Thyristor breakover by small-signal gains

The four layers of a thyristor are named p1, n1, p2, n2 from anode to cathode, and the junctions between them J1, J2, J3. In the forward blocking state J1 and J3 are forward biased and J2 carries the reverse voltage V. The anode current I_A enters p1, the gate current I_G enters p2, and the cathode current I_K leaves n2. The layers p1-n1-p2 form a pnp transistor with emitter current I_A, and n2-p2-n1 form an npn transistor with emitter current I_K. The dc gain α_p is the fraction of I_A that is collected at J2, and α_n is the fraction of I_K that is collected there. I_CO is the leakage current of J2. Light creates electron-hole pairs that J2 separates, and their current is I_ph. The sum I_0 = I_CO + I_ph is called the drive. Avalanche multiplication is left out until Problem 6, and the gains are taken to depend on current but not on V.

Problem 1. The dc balance

Find I_A for given gate current and drive. Show that the dc gains sum to less than one in every steady blocking state with positive drive and I_G ≥ 0.

Solution. Layer n1 has no contact, so in the steady state the whole anode current also crosses J2. Three contributions make up the current through J2: the collected part of I_A, the collected part of I_K, and the drive. Hence

I_A = α_p I_A + α_n I_K + I_CO + I_ph.

Charge conservation for the whole device gives I_K = I_A + I_G. Inserting this and collecting the terms in I_A yields

I_A = (α_n I_G + I_CO + I_ph) / (1 − α_n − α_p).

The photocurrent enters with weight one, because each pair separated at J2 moves one elementary charge across that junction. The gate current enters with weight α_n, because it acts through the emitter J3.

Solved for the denominator, the same equation reads

1 − α_n − α_p = (α_n I_G + I_0) / I_A.

For I_0 > 0, I_G ≥ 0 and I_A > 0 the right side is positive, so α_n + α_p < 1. A steady blocking state with positive drive therefore never reaches a dc sum of one. Since the gains depend on the currents, the formula for I_A is an implicit equation, and the end of the blocking branch has to be sought in its slope.

Problem 2. The response to a small change of drive

Let α_p depend on I_A and α_n on I_K. Find the change of I_A caused by a small change of photocurrent, and by a small change of gate current.

Solution. Define the collected currents A_p(I_A) = α_p I_A and A_n(I_K) = α_n I_K. Their derivatives are the small-signal gains:

a_p = dA_p/dI_A = α_p + I_A dα_p/dI_A,
a_n = dA_n/dI_K = α_n + I_K dα_n/dI_K.

A gain that rises with current has a small-signal value above its dc value. The balance of Problem 1 is

I_A − A_p(I_A) − A_n(I_A + I_G) = I_0.

Differentiation gives

(1 − a_p − a_n) dI_A − a_n dI_G = dI_0.

At fixed gate current, and at fixed drive, respectively,

dI_A/dI_ph = 1 / (1 − a_n − a_p),
dI_A/dI_G = a_n / (1 − a_n − a_p).

Both responses have the same denominator. It contains the small-signal gains, whereas the denominator of the dc formula contains the dc gains.

Problem 3. Static stability

Let the collected currents J_n and J_p follow their emitter currents with lag times τ_n and τ_p:

τ_n dJ_n/dt = A_n(I_K) − J_n,
τ_p dJ_p/dt = A_p(I_A) − J_p,
I_A = J_n + J_p + I_0.

The voltage V, the drive and the gate current are held constant. Decide when a steady state is stable, for a_n ≥ 0 and a_p ≥ 0.

Solution. Let δ_n and δ_p be small deviations of J_n and J_p. Both emitter currents then deviate by δ_n + δ_p, since I_G is fixed. The linearised equations are

dδ_n/dt = [(a_n − 1) δ_n + a_n δ_p] / τ_n,
dδ_p/dt = [a_p δ_n + (a_p − 1) δ_p] / τ_p.

The matrix of this system has

trace = −(1 − a_n)/τ_n − (1 − a_p)/τ_p,
determinant = [(1 − a_n)(1 − a_p) − a_n a_p] / (τ_n τ_p) = (1 − a_n − a_p) / (τ_n τ_p).

If a_n + a_p < 1, each gain is below one. The trace is then negative and the determinant positive, so both eigenvalues have negative real parts and the state is stable. If a_n + a_p > 1, the determinant is negative. The eigenvalues are then real with opposite signs, and one deviation grows exponentially. The boundary

a_n + a_p = 1

belongs to a zero eigenvalue. The lag times set the rate of growth or decay, but they drop out of the boundary. It coincides with the divergence of the static response found in Problem 2.

Problem 4. Why breakover precedes a dc sum of one

Set I_G = 0, so that I_A = I_K = I, and write α(I) = α_n(I) + α_p(I). Let α be continuously differentiable, with α < 1 for 0 ≤ I < I_1, α(I_1) = 1, and α ≥ 1 for I > I_1. Show that the small-signal sum reaches one at a current below I_1, and find the largest drive that the blocking state can carry.

Solution. The balance becomes

S(I) = I_0, with S(I) = I [1 − α(I)].

Its slope is S′(I) = 1 − a_n − a_p. The function S vanishes at I = 0 and at I = I_1, and it is positive in between. It therefore has a positive maximum at some current I_c with 0 < I_c < I_1. There S′ = 0, which means a_n + a_p = 1. At the same current the dc sum is

α(I_c) = 1 − S(I_c)/I_c < 1.

Let S′ change sign once between 0 and I_1. States with I < I_c then have S′ > 0 and are stable by Problem 3 for non-negative small-signal gains, while states with I_c < I < I_1 are unstable. The threshold drive is I_th = S(I_c).

For I_0 > I_th the equation S(I) = I_0 has no solution, since S ≤ 0 beyond I_1. The time dependence is simplest for equal lags τ_n = τ_p = τ. Adding the two equations of Problem 3 at constant drive gives

τ dI/dt = I_0 − S(I) ≥ I_0 − I_th > 0.

The current rises without settling for as long as J2 stays reverse biased at the fixed voltage. This is breakover. The point α = 1 plays no part in it: since S(I_1) = 0, that point is a steady state for zero drive alone.

Problem 5. A gain law that can be solved

Take a constant α_p = p and a saturating npn gain

α_n(I) = g I / (I + I_s),

with 0 < p < 1, 0 < g < 1 and Δ = g + p − 1 > 0. Keep I_G = 0. Find the critical current, the threshold drive and the steady currents below threshold.

Solution. Let x = I/I_s and i = I_0/I_s. The small-signal gains are a_p = p and

a_n = d/dx [g x²/(1 + x)] = g [1 − 1/(1 + x)²].

The condition a_n + a_p = 1 becomes g/(1 + x)² = Δ, so

I_c = I_s [√(g/Δ) − 1].

This is positive because g − Δ = 1 − p > 0. The slope S′ = −Δ + g/(1 + x)² falls steadily with x, so it changes sign once, as Problem 4 requires.

For the threshold, use 1 − p = g − Δ:

S/I_s = x [g − Δ − g x/(1 + x)] = x [g/(1 + x) − Δ].

At the critical current 1 + x = √(g/Δ), so the bracket equals √(gΔ) − Δ = √Δ (√g − √Δ), and the factor x equals (√g − √Δ)/√Δ. The product is

I_th = I_s (√g − √Δ)².

The dc sum at this point is

α(I_c) = 1 − I_th/I_c = 1 − √(gΔ) + Δ.

The dc sum reaches one where g/(1 + x) = Δ, that is, at I_1 = I_s (g/Δ − 1). Since g/Δ − 1 = (√(g/Δ) − 1)(√(g/Δ) + 1),

I_1/I_c = 1 + √(g/Δ) > 2.

In this model a dc sum of one lies at more than twice the current at which stability is lost.

Below threshold, multiplying S/I_s = i by 1 + x gives the quadratic equation

Δ x² − (1 − p − i) x + i = 0.

Its discriminant factorises, and the two steady currents are

x_± = {1 − p − i ± √[(i_a − i)(i_b − i)]} / (2Δ),
i_a = (√g − √Δ)², i_b = (√g + √Δ)².

The smaller root lies below I_c and is the stable blocking state. The larger root lies above I_c and is unstable. Their separation √[(i_a − i)(i_b − i)]/Δ closes as the square root of the missing drive, and at I_0 = I_th the two states merge.

Problem 6. Breakover voltage with multiplication

Let every current that crosses J2, including leakage and photocurrent, be multiplied by the same factor

M = 1/(1 − u), u = (V/V_B)^m,

where V_B is the avalanche voltage of J2. Generalise the stability condition. For the gain law of Problem 5, find the threshold drive at given V and the breakover voltage at given drive.

Solution. With I_G = 0 the balance is now

I = M [A_n(I) + A_p(I) + I_0], or I (1 − u) = A_n(I) + A_p(I) + I_0.

Follow the characteristic at constant drive. Differentiating the second form with respect to I gives

I du/dI = 1/M − a_n − a_p.

The voltage turns back where

M (a_n + a_p) = 1.

The dynamic argument gives the same boundary. At fixed V, the deviation of the emitter currents in Problem 3 becomes M(δ_n + δ_p), so a_n and a_p are replaced throughout by M a_n and M a_p. Without multiplication, M = 1, the earlier condition returns. The differential response to light is

dI/dI_ph = M / [1 − M(a_n + a_p)],

and the balance itself gives M(α_n + α_p) = 1 − M I_0/I < 1.

For the gain law of Problem 5,

(1 − p − u) x − g x²/(1 + x) = i.

This is the earlier equation with 1 − p replaced by 1 − p − u, and Δ by Δ + u, while g is unchanged. Thus, for 0 ≤ u < 1 − p,

I_c(V) = I_s [√(g/(Δ + u)) − 1],
I_th(V) = I_s [√g − √(Δ + u)]².

Solving the second line for u gives the breakover voltage at drive I_0:

V_bo = V_B { [√g − √(I_0/I_s)]² − Δ }^(1/m), for 0 < I_0 ≤ I_s (√g − √Δ)².

A larger drive lowers V_bo, and V_bo reaches zero when the drive equals the threshold of Problem 5.

Problem 7. A light-triggered silicon thyristor

A silicon thyristor at 300 K has no gate current and breaks over in the dark at 8 kV. Its light-receiving region is modelled with the gain law of Problem 5 and these assumed parameters: g = 0.9, p = 0.4, I_s = 20 mA, I_CO = 0.1 mA and m = 6. The light has a wavelength of 940 nm, and an assumed fraction η = 0.6 of the incident photons yields a pair that J2 separates. V is taken as the voltage of the device, the forward drops of J1 and J3 being set to zero.

(a) Find V_B. (b) Find the photocurrent and the light power that trigger the device at 1, 4 and 6 kV. (c) Describe the steady state at 4 kV under a photocurrent of 2 mA.

Solution. (a) In the dark I_0 = I_CO. The formula for V_bo, solved for the avalanche voltage, gives

V_B = 9.07 kV.

The dark breakover voltage lies below V_B because the transistor gains assist the multiplication.

(b) The photon energy is hc/λ = 1.32 eV. This exceeds the band gap of silicon, 1.12 eV at 300 K (compiled value, Dahvyd Wing 2021), so one photon has enough energy to create a pair. With q the elementary charge, the pair current is I_ph = q η P λ/(hc). The trigger values follow as

I_ph,th = I_th(V) − I_CO,
P_th = I_ph,th hc/(q η λ).

The model gives:

V = 1 kV: M = 1.000, I_c = 14.6 mA, M(α_n + α_p) = 0.780, I_ph,th = 3.12 mA, P_th = 6.85 mW.

V = 4 kV: M = 1.007, I_c = 14.2 mA, M(α_n + α_p) = 0.780, I_ph,th = 3.01 mA, P_th = 6.62 mW.

V = 6 kV: M = 1.091, I_c = 10.6 mA, M(α_n + α_p) = 0.777, I_ph,th = 2.07 mA, P_th = 4.54 mW.

In each line the small-signal product M(a_n + a_p) equals one, while the dc product is still below one. At 4 kV the dc product would reach one at a current of 38.6 mA, well beyond the critical current in the second line.

Leakage and photocurrent enter through their sum. At fixed voltage and gains, an increase of I_CO therefore lowers the required photocurrent by the same amount.

(c) The drive is now I_0 = 2.10 mA, which is below the threshold of 3.11 mA. The quadratic equation of Problem 5, with the replacements of Problem 6, has the roots

I = 5.14 mA and I = 26.6 mA.

The first is the stable blocking state. Its dc product is M(α_n + α_p) = 0.588 and its small-signal product is M(a_n + a_p) = 0.736. The ratio of total current to drive is I/I_0 = 2.45, whereas a small additional photocurrent is amplified by dI/dI_ph = 3.81. As the light is raised further, this differential amplification diverges at I_ph = 3.01 mA. There the stable and unstable states merge, and any larger constant photocurrent leaves the thyristor without a steady blocking state at this voltage.

The plot below shows the drive that each steady current requires at 4 kV, with the gain parameters of this problem. The drive of part (c) cuts the curve twice, at the stable state to the left of I_c and at the unstable one to the right, and the maximum at I_c is the threshold drive. The curve returns to zero drive only at 38.6 mA, where the dc product reaches one.

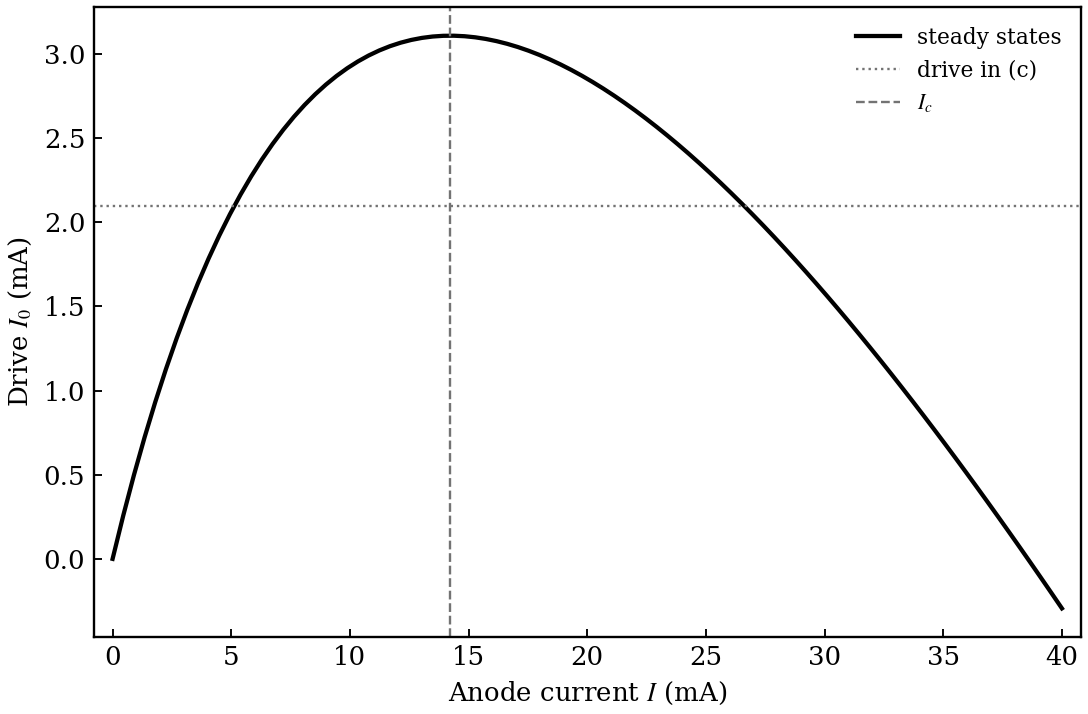

